# Tail of the atomic density and the Born–Mayer exponent

## Premises and conventions

I derive the large-distance form of the electron density of an atom, and from it the exchange repulsion between two atoms and its local Born–Mayer exponent. I work in Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr and energies in hartree. My premises are these.

1. The nuclei are fixed, and the Hamiltonian is nonrelativistic and independent of spin.
2. Each atom has one active electron outside a rigid, spherical, closed-shell core. The core acts through a local central potential $U(r)$ that equals $-q/r$ beyond a core radius $r_c$. Here $q$ is the residual charge, the charge left behind when the electron is removed. By density I mean the density of the active electron.
3. The active electron occupies the ground state of $U$, a nodeless $s$ state of energy $-I<0$. Thus $I$ is the ionization energy, and I define $k=\sqrt{2I}$.
4. In the pair, atoms A and B are neutral, so $q=1$ for each, and their cores repel as $1/R$ at separation $R$. The level in which both atoms are in their ground states is isolated from the other levels of the separated system, so it gives one singlet and one triplet.
5. The separation is large compared with the core radii and with the decay lengths $1/k_A$ and $1/k_B$. I order terms by their powers of $R$ and keep the leading order, which is what the sign $\simeq$ denotes. For unlike atoms I take this limit with $|k_A-k_B|R$ bounded.

For the pair I abbreviate

$$K=k_A+k_B,\qquad \delta=k_A-k_B .$$

With $E_S$ and $E_T$ the singlet and triplet energies, I define the mean energy, the splitting and the exchange repulsion by

$$\bar E=\tfrac12(E_S+E_T),\qquad \Delta=E_T-E_S,\qquad V_x=E_T-\bar E=\tfrac12\Delta .$$

The part of the interaction that is common to both spin states belongs to $\bar E$ and is not counted in $V_x$.

## Step 1. The tail of one atom

I write the orbital as $\psi=u(r)/(\sqrt{4\pi}\,r)$, with $\int_0^\infty u^2\,dr=1$. Outside the core the radial Schrödinger equation is $-\tfrac12u''-(q/r)u=-Iu$, or

$$\mathcal L u\equiv u''-k^2u+\frac{2q}{r}\,u=0 . \tag{1}$$

At large $r$ the Coulomb term is small beside $k^2$, so the two solutions behave as $e^{\pm kr}$ times more slowly varying factors. Normalizability selects the decaying one. To find its slow factor I apply $\mathcal L$ to a power times the exponential. Two differentiations produce a term $k^2r^me^{-kr}$ that cancels the second term of (1), and what remains is

$$\mathcal L\left[r^me^{-kr}\right]=\left[2(q-km)\,r^{m-1}+m(m-1)\,r^{m-2}\right]e^{-kr}. \tag{2}$$

Now I insert the descending series

$$u=C\,r^{\nu}e^{-kr}\left(1+\frac{c_1}{r}+\dots\right)$$

and set the coefficient of each power to zero. The highest power, $r^{\nu-1}$, arises from the first term of the series, and its coefficient vanishes when $q-k\nu=0$. The next power, $r^{\nu-2}$, receives $\nu(\nu-1)$ from the first term and $2[q-k(\nu-1)]c_1=2kc_1$ from the second. Hence

$$\nu=\frac qk,\qquad c_1=-\frac{\nu(\nu-1)}{2k}. \tag{3}$$

For $r>r_c$ and $r\gg|c_1|$ the leading terms of the orbital and of the density $\rho=\psi^2$ are therefore

$$\psi\simeq\frac{C}{\sqrt{4\pi}}\,r^{q/k-1}e^{-kr},\qquad \rho\simeq\frac{C^2}{4\pi}\,r^{2q/k-2}e^{-2kr}. \tag{4}$$

The core enters through two numbers. The ionization energy fixes the exponential and, together with $q$, the power. The amplitude $C$, which I take positive, is fixed by normalizing the whole orbital, including its part inside the core. The local decay constant of the density tail (4) is

$$b_\rho(r)=-\frac{d\ln\rho}{dr}=2k-\frac{2\nu-2}{r}. \tag{5}$$

From here on the atoms are neutral, so $\nu_A=1/k_A$ and $\nu_B=1/k_B$.

## Step 2. The splitting as a surface integral

I put nucleus A at $z=0$ and nucleus B at $z=R$ on the $z$ axis. Electron $i$ has the axial coordinate $z_i$ and the two-dimensional transverse position $\mathbf s_i$. With $r_{1A}$ the distance of electron 1 from A, and likewise for the other distances, the Hamiltonian is

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+U_A(r_{1A})+U_B(r_{2B})+W,$$

$$W=U_B(r_{1B})+U_A(r_{2A})+\frac1{r_{12}}+\frac1R . \tag{6}$$

Let $P$ interchange the positions of the two electrons. It commutes with $H$. By the Pauli principle the spatial function of the singlet obeys $P\Psi_S=\Psi_S$ and that of the triplet obeys $P\Psi_T=-\Psi_T$. I take both real and normalized and form

$$\Phi=\frac{\Psi_S+\Psi_T}{\sqrt2},\qquad P\Phi=\frac{\Psi_S-\Psi_T}{\sqrt2}.$$

By premise 4, $\Psi_S$ and $\Psi_T$ tend at large $R$ to the symmetric and antisymmetric combinations of $\psi_A(r_{1A})\psi_B(r_{2B})$. I choose their signs so that $\Phi$ is the function with electron 1 on A and electron 2 on B.

I multiply the Schrödinger equation for $\Psi_T$ by $\Psi_S$, multiply that for $\Psi_S$ by $\Psi_T$, and subtract. The potential energy cancels because it is local. With $\nabla$ the gradient in the six-dimensional space of both electrons,

$$\Delta\,\Psi_S\Psi_T=-\tfrac12\nabla\cdot\left(\Psi_S\nabla\Psi_T-\Psi_T\nabla\Psi_S\right).$$

Substituting $\Psi_{S}=(\Phi+P\Phi)/\sqrt2$ and $\Psi_{T}=(\Phi-P\Phi)/\sqrt2$ and doubling both sides turns this into

$$\Delta\left[\Phi^2-(P\Phi)^2\right]=-\nabla\cdot\left[(P\Phi)\nabla\Phi-\Phi\nabla(P\Phi)\right]. \tag{7}$$

I integrate (7) over the half-space $z_1<z_2$, which contains the bulk of $\Phi$. If $\eta$ is the weight of $\Phi^2$ outside this half-space, then the weight of $(P\Phi)^2$ inside it is also $\eta$, and the left side gives $\Delta(1-2\eta)$. To reach $z_1>z_2$ the two electrons together must tunnel through a distance $R$. Hence $\eta$ is exponentially small in $R$, and at leading order the left side is $\Delta$.

The bound-state functions vanish at infinity, so the divergence theorem turns the right side into an integral over the hyperplane $\Sigma$ on which $z_1=z_2=z$. The outward normal derivative and the surface element there are

$$\partial_n=\frac1{\sqrt2}\left(\frac{\partial}{\partial z_1}-\frac{\partial}{\partial z_2}\right),\qquad dS=\sqrt2\,dz\,d^2s_1\,d^2s_2 .$$

The interchange $P$ maps $\Sigma$ onto itself and reverses the normal. The two terms on the right of (7) therefore contribute equally. The factors of $\sqrt2$ cancel, and I obtain

$$\Delta\simeq-2\int_\Sigma (P\Phi)\left(\frac{\partial\Phi}{\partial z_1}-\frac{\partial\Phi}{\partial z_2}\right)dz\,d^2s_1\,d^2s_2 . \tag{8}$$

The splitting is thus determined by $\Phi$ in the region where the two electrons pass each other.

## Step 3. The wave function between the atoms

From its definition, $\Phi$ satisfies

$$H\Phi=\bar E\,\Phi-\tfrac12\Delta\,P\Phi .$$

By (8), $\Delta$ is exponentially small. Near the axis between the nuclei, the exponentials of the tails (4) give the ratio $P\Phi/\Phi$ the factor $e^{-K(z_2-z_1)}$, which is at most one for $z_1\le z_2$. In this region I therefore drop the last term. When both electrons are near their own nuclei, the multipole expansion of $W$ for two neutral atoms begins with the dipole–dipole term, of order $R^{-3}$. The shift $\bar E+I_A+I_B$ is therefore at most of that order.

Between the atoms, however, $W$ is of order $1/R$ or larger, and it acts along a path whose length is of order $R$. Its effect on $\Phi$ does not vanish as $R$ grows, so I must keep it. I write

$$\Phi=\psi_A(r_{1A})\,\psi_B(r_{2B})\,\chi$$

and use the atomic equations for $\psi_A$ and $\psi_B$. The correction factor $\chi$ then obeys

$$-\tfrac12\nabla^2\chi-\nabla_1\ln\psi_A\cdot\nabla_1\chi-\nabla_2\ln\psi_B\cdot\nabla_2\chi+W\chi=(\bar E+I_A+I_B)\chi . \tag{9}$$

Near the axis the distances that appear in the two tails are

$$r_{1A}\simeq z_1+\frac{s_1^2}{2z_1},\qquad r_{2B}\simeq R-z_2+\frac{s_2^2}{2(R-z_2)} . \tag{10}$$

The exponentials in (4) thus become Gaussians in $s_1$ and $s_2$, and they confine both electrons to a tube with a radius of order $\sqrt R$. Inside this tube, at distances of order $R$ from the nuclei, $\nabla_1\ln\psi_A\simeq-k_A\hat{\mathbf z}$ and $\nabla_2\ln\psi_B\simeq+k_B\hat{\mathbf z}$. Keeping these drift terms and $W$, I reduce (9) to a first-order equation:

$$k_A\frac{\partial\chi}{\partial z_1}-k_B\frac{\partial\chi}{\partial z_2}+W\chi=0, \tag{11}$$

$$W\simeq-\frac1{R-z_1}-\frac1{z_2}+\frac1R+\frac1{\sqrt{(z_2-z_1)^2+s^2}},\qquad s=|\mathbf s_1-\mathbf s_2| .$$

I retain $s$ in the electron repulsion because it is the whole distance between the electrons on $\Sigma$.

To justify the reduction I count the terms left out. The shortest scale on which $\chi$ varies is $r_{12}$, so the Laplacian and the corrections to the drift are, relative to $\chi$, at most of order $1/r_{12}^2$. Integrated along a path that ends on $\Sigma$, they change $\ln\chi$ by an amount of order $1/s$, that is, of order $R^{-1/2}$. The stretch of the path within a distance of order $\sqrt R$ of a nucleus, where the drift is not axial, adds at most the same order, since $W$ is at most of order $1/R$ there. Both contributions vanish at large $R$.

Equation (11) needs a boundary condition. When electron 1 is at its own nucleus, $z_1=0$, and electron 2 is far from it, the terms of $W$ cancel in pairs:

$$W\simeq-\frac1R-\frac1{z_2}+\frac1R+\frac1{z_2}=0 .$$

Electron 2 then sees a neutral atom and keeps its unperturbed tail. The same cancellation occurs for $z_2=R$. Normalization gives $\chi\simeq1$ when both electrons are near their own nuclei, and the vanishing of $W$ carries this value along both boundaries. Hence $\chi\simeq1$ on $z_1=0$ and on $z_2=R$.

I solve (11) along its characteristics. Starting from a point of $\Sigma$ and running backward, these are

$$z_1=z-k_A\tau,\qquad z_2=z+k_B\tau,\qquad 0\le\tau\le T=\min\left(\frac z{k_A},\frac{R-z}{k_B}\right),$$

where $T$ is the value of $\tau$ at which the first of the two electrons arrives at its own nucleus. Along such a line (11) reads $d\ln\chi/d\tau=W$, with $\ln\chi=0$ at $\tau=T$. On $\Sigma$, therefore,

$$\ln\chi=\int_0^T\left[\frac1{R-z+k_A\tau}+\frac1{z+k_B\tau}-\frac1R-\frac1{\sqrt{K^2\tau^2+s^2}}\right]d\tau .$$

The four integrals are elementary:

$$\ln\chi=\frac1{k_A}\ln\left(1+\frac{k_AT}{R-z}\right)+\frac1{k_B}\ln\left(1+\frac{k_BT}{z}\right)-\frac TR-\frac1K\operatorname{arsinh}\frac{KT}{s}.$$

Since $T$ is of order $R$ and $s$ of order $\sqrt R$, the argument of the last function is large, and I replace $\operatorname{arsinh}(KT/s)$ by $\ln[2(k_A+k_B)T/s]$. In the scaled variables

$$\xi=\frac zR,\qquad \theta=\frac TR=\min\left(\frac{\xi}{k_A},\frac{1-\xi}{k_B}\right)$$

the result on $\Sigma$ is

$$\chi\simeq g(\xi)\left(\frac sR\right)^{1/K},\qquad g=\left(1+\frac{k_A\theta}{1-\xi}\right)^{1/k_A}\left(1+\frac{k_B\theta}{\xi}\right)^{1/k_B}\frac{e^{-\theta}}{[2(k_A+k_B)\theta]^{1/K}} . \tag{12}$$

The attraction of each electron to the other core and the repulsion of the cores give factors that are independent of $R$ at fixed $\xi$. The repulsion between the electrons gives the factor $(s/R)^{1/K}$, which suppresses close passages and will change the power of $R$.

## Step 4. Evaluating the surface integral

In (8) the derivatives of the two exponentials give $-k_A\Phi$ and $-k_B\Phi$. The derivatives of the powers and of $\chi$ are smaller by factors of order $1/R$ and $R^{-1/2}$. Thus

$$\Delta\simeq2(k_A+k_B)\int_\Sigma\Phi\,(P\Phi)\,dz\,d^2s_1\,d^2s_2 . \tag{13}$$

On $\Sigma$ the interchange swaps $\mathbf s_1$ and $\mathbf s_2$, which leaves (12) unchanged. The integrand is then $\chi^2$ times one factor $\psi_A\psi_B$ for each electron. From (4) and (10), that factor for electron $i$ is

$$\psi_A\psi_B\simeq\frac{C_AC_B}{4\pi}\,z^{\nu_A-1}(R-z)^{\nu_B-1}\,e^{-k_Az-k_B(R-z)}\,e^{-\gamma s_i^2},$$

$$\gamma=\frac{h(\xi)}{R},\qquad h(\xi)=\frac{k_A}{2\xi}+\frac{k_B}{2(1-\xi)} .$$

This holds for $0<z<R$. Beyond either nucleus both orbitals decay together as $z$ moves outward, so those parts of $\Sigma$ belong to the end regions that I estimate below.

I do the transverse integrals first. The rotation $\mathbf s_\pm=(\mathbf s_1\pm\mathbf s_2)/\sqrt2$ has unit Jacobian, preserves the sum of squares, and gives $s^2=2s_-^2$. The integral over $\mathbf s_+$ is a Gaussian equal to $\pi/\gamma$. The integral over $\mathbf s_-$ becomes a gamma function on substituting $\gamma s_-^2$ as the variable:

$$\int e^{-\gamma s_-^2}\,(2s_-^2)^{1/K}\,2\pi s_-\,ds_-=\frac{2^{1/K}\pi\,\Gamma(1+1/K)}{\gamma^{1+1/K}} .$$

The product of the two is

$$\iint e^{-\gamma(s_1^2+s_2^2)}\,s^{2/K}\,d^2s_1\,d^2s_2=\frac{2^{1/K}\pi^2\,\Gamma(1+1/K)}{\gamma^{2+1/K}} . \tag{14}$$

Next I put $z=R\xi$ and collect the powers of $R$ in (13).

| Source | Power of $R$ |
|---|---|
| Four orbital tails | $2\nu_A+2\nu_B-4$ |
| Axial element $dz=R\,d\xi$ | $1$ |
| Factor $R^{-2/K}$ in $\chi^2$ | $-2/K$ |
| Transverse integral (14), with $\gamma=h/R$ | $2+1/K$ |

Their sum is

$$p=\frac2{k_A}+\frac2{k_B}-\frac1{k_A+k_B}-1 . \tag{15}$$

The axial exponentials of the two electrons combine through the identity

$$2k_A\xi+2k_B(1-\xi)=K+\delta\,(2\xi-1).$$

The constant factors are $2(k_A+k_B)$ from (13), $(C_AC_B/4\pi)^2$ from the tails and $2^{1/K}\pi^2\Gamma(1+1/K)$ from (14). Altogether,

$$\Delta\simeq D(\delta R)\,R^{\,p}\,e^{-(k_A+k_B)R}, \tag{16}$$

$$D(\delta R)=\frac K8\,C_A^2C_B^2\,2^{1/K}\,\Gamma\!\left(1+\frac1K\right)\int_0^1w(\xi)\,e^{-\delta R(2\xi-1)}\,d\xi , \tag{17}$$

$$w(\xi)=\xi^{2\nu_A-2}\,(1-\xi)^{2\nu_B-2}\,g(\xi)^2\,h(\xi)^{-2-1/K} .$$

Every factor in the integrand is positive. Hence $\Delta>0$: the triplet lies above the singlet, and $V_x$ is a repulsion.

It remains to examine the ends of the interval, where the tail forms do not apply. As $\xi\to0$, I have $g^2\propto\xi^{-2/K}$ and $h^{-2-1/K}\propto\xi^{2+1/K}$, so

$$w\propto\xi^{\,2/k_A-1/K}.$$

This exponent is positive because $K>k_A$. The same argument with A and B interchanged shows that $w$ vanishes as $\xi\to1$. A region of fixed size around either nucleus occupies a range of $\xi$ of order $1/R$. By premise 5 the exponential in (17) stays between fixed positive bounds, so such a region carries a share of the integral that vanishes at large $R$. This is the step that uses the bound on $|\delta|R$.

## Step 5. Like atoms

For two atoms of the same kind I put $k_A=k_B=k$, $\nu=1/k$ and $C_A=C_B=C$. Then $K=2k$ and $\delta=0$, so $D$ is a constant $D_0$. Equation (15) becomes

$$p=\frac4k-\frac1{2k}-1=\frac7{2k}-1 . \tag{18}$$

Here $4/k-1$ comes from the tails and the geometry of the tube, and $-1/(2k)$ comes from the repulsion between the electrons.

The weight $w$ is now symmetric about $\xi=\tfrac12$, so I integrate over the first half and double. For $\xi\le\tfrac12$ I have $\theta=\nu\xi$, and the ingredients reduce to

$$g=(1-\xi)^{-\nu}\,\xi^{-\nu/2}\,e^{-\nu\xi},\qquad h=\frac1{2\nu\,\xi(1-\xi)},$$

$$w=(2\nu)^{2+\nu/2}\,\xi^{3\nu/2}\,(1-\xi)^{\nu/2}\,e^{-2\nu\xi}.$$

Inserting this in (17) gives

$$D_0=2^{1+\nu}\,\nu^{1+\nu/2}\,\Gamma\!\left(1+\frac\nu2\right)C^4\int_0^{1/2}\xi^{3\nu/2}(1-\xi)^{\nu/2}e^{-2\nu\xi}\,d\xi , \tag{19}$$

and the exchange repulsion of two like neutral atoms is

$$V_x\simeq\tfrac12D_0\,R^{\,7/(2k)-1}\,e^{-2kR}. \tag{20}$$

## Step 6. The local Born–Mayer exponent

A Born–Mayer repulsion has the form $V_0e^{-bR}$ with constant $V_0$ and $b$, so its logarithmic slope is $-b$. I accordingly define the local exponent as

$$b(R)=-\frac{d\ln V_x}{dR},$$

with $V_x=\Delta/2$ taken from the leading-order expression (16). The exponential contributes $K$ and the power contributes $-p/R$. Differentiating (17) under the integral sign supplies a third term:

$$b(R)=k_A+k_B-\frac pR+\delta\,\langle2\xi-1\rangle . \tag{21}$$

The brackets denote the average over $0<\xi<1$ with the positive weight $w(\xi)e^{-\delta R(2\xi-1)}$. Since $|2\xi-1|\le1$, the last term is at most $|\delta|$ in magnitude. It vanishes for like atoms, and it is small beside $1/R$ when $|k_A-k_B|R\ll1$. Under that condition, and premises 1 to 5,

$$\boxed{\,b(R)\simeq k_A+k_B-\frac pR\,} \tag{22}$$

with $p$ from (15), which is $p=7/(2k)-1$ for like neutral atoms. The amplitudes $C_A$ and $C_B$ have dropped out, so the two ionization energies and the separation determine this exponent.

I draw three consequences for like atoms with $k<7/2$, for which $p>0$.

First, $b(R)$ lies below $2k$ and rises toward it as $R$ increases, with $db/dR=p/R^2$.

Second, the repulsion decays more slowly than the density of one atom at the same distance. Subtracting (22) from (5), with $p=7\nu/2-1$, gives

$$b_\rho(R)-b(R)=\frac{3\nu/2+1}{R}>0 . \tag{23}$$

Third, I can match a Born–Mayer form to (20) in value and slope at a chosen separation $R_0$. Matching the slope gives $b_0=2k-p/R_0$. Matching the value gives $V_0=V_x(R_0)e^{b_0R_0}$, in which the factors $e^{\pm2kR_0}$ cancel:

$$V_{\rm BM}(R)=V_0\,e^{-b_0R},\qquad V_0=\tfrac12D_0\,R_0^{\,p}\,e^{-p}. \tag{24}$$

With $t=R/R_0$, the ratio of (20) to this matched form is

$$\frac{V_x}{V_{\rm BM}}=\exp\left[p\,(\ln t+1-t)\right]. \tag{25}$$

Because $\ln t\le t-1$, with equality at $t=1$, the matched exponential touches (20) at $R_0$ and lies above it on both sides.

## Numerical illustration: a model of triplet Na₂

I represent each sodium atom by a model atom with one $s$ electron outside a rigid core of charge $q=1$. I assume an ionization energy of 5 eV and a tail amplitude $C$ of 0.7 in atomic units. Both are round model parameters, so the results below are those of the leading-order formulas for this model. I take the separation $R_0$ to be 10 bohr.

The assumed ionization energy is 0.184 hartree, so $k$ is 0.606 bohr⁻¹ and $\nu$ is 1.65. By (4) the density tail is $e^{-2kr}$ times $r$ raised to the power 1.30, with $2k$ equal to 1.21 bohr⁻¹. The first term omitted from the orbital, $c_1/r$ from (3), is −0.18 at the midpoint between the nuclei.

Equation (18) gives a power $p$ of 4.77, so $p/R_0$ is 0.477 bohr⁻¹. By (22) the local Born–Mayer exponent $b_0$ is then 0.735 bohr⁻¹, or 1.39 Å⁻¹. The decay constant (5) of the density at the same distance is larger, 1.08 bohr⁻¹, as (23) requires.

The local exponent of the repulsion stays below the decay constant of the density at every separation, and both rise toward $2k$, 1.21 bohr⁻¹, with gaps that close only as $1/R$. The curves are $b(R)$ from (22) and $b_\rho(R)$ from (5) for the assumed ionization energy of 5 eV, with $R_0$ marked. Even at $3R_0$ the exponent $b$ is still 13 percent below its limit.

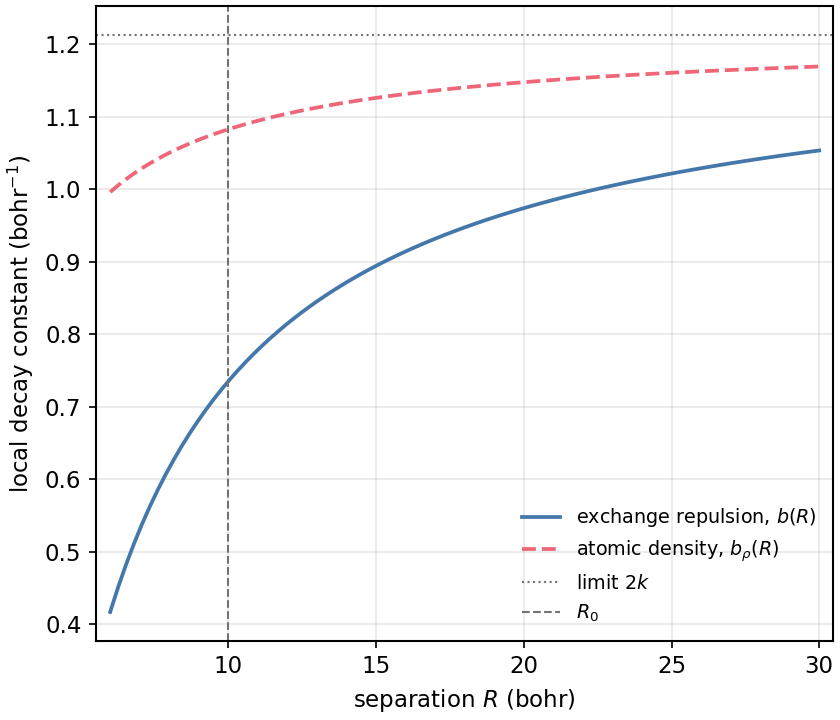

Equation (19) gives a coefficient $D_0$ of 0.0184 in atomic units. At $R_0$ the singlet–triplet splitting is therefore 161 meV, and the exchange repulsion (20) is 80.6 meV. The matched Born–Mayer form (24) has a prefactor $V_0$ of 126 eV. At $R_0$ and at one separation on either side, (22), (20) and (25) give the following values.

| $R$ (bohr) | $b(R)$ (bohr⁻¹) | $V_x$ (meV) | $V_x/V_{\rm BM}$ |
|---|---|---|---|
| 8 | 0.616 | 314 | 0.895 |
| 10 | 0.735 | 80.6 | 1 |
| 12 | 0.815 | 17.0 | 0.919 |

Across this interval the model's repulsion falls by a factor of 18.4, whereas a pure exponential with the limiting exponent $2k$ would fall by a factor of 128. At 10 bohr the power $R^p$ lowers the local Born–Mayer exponent of the model by 39 percent, from 1.21 bohr⁻¹ to 0.735 bohr⁻¹.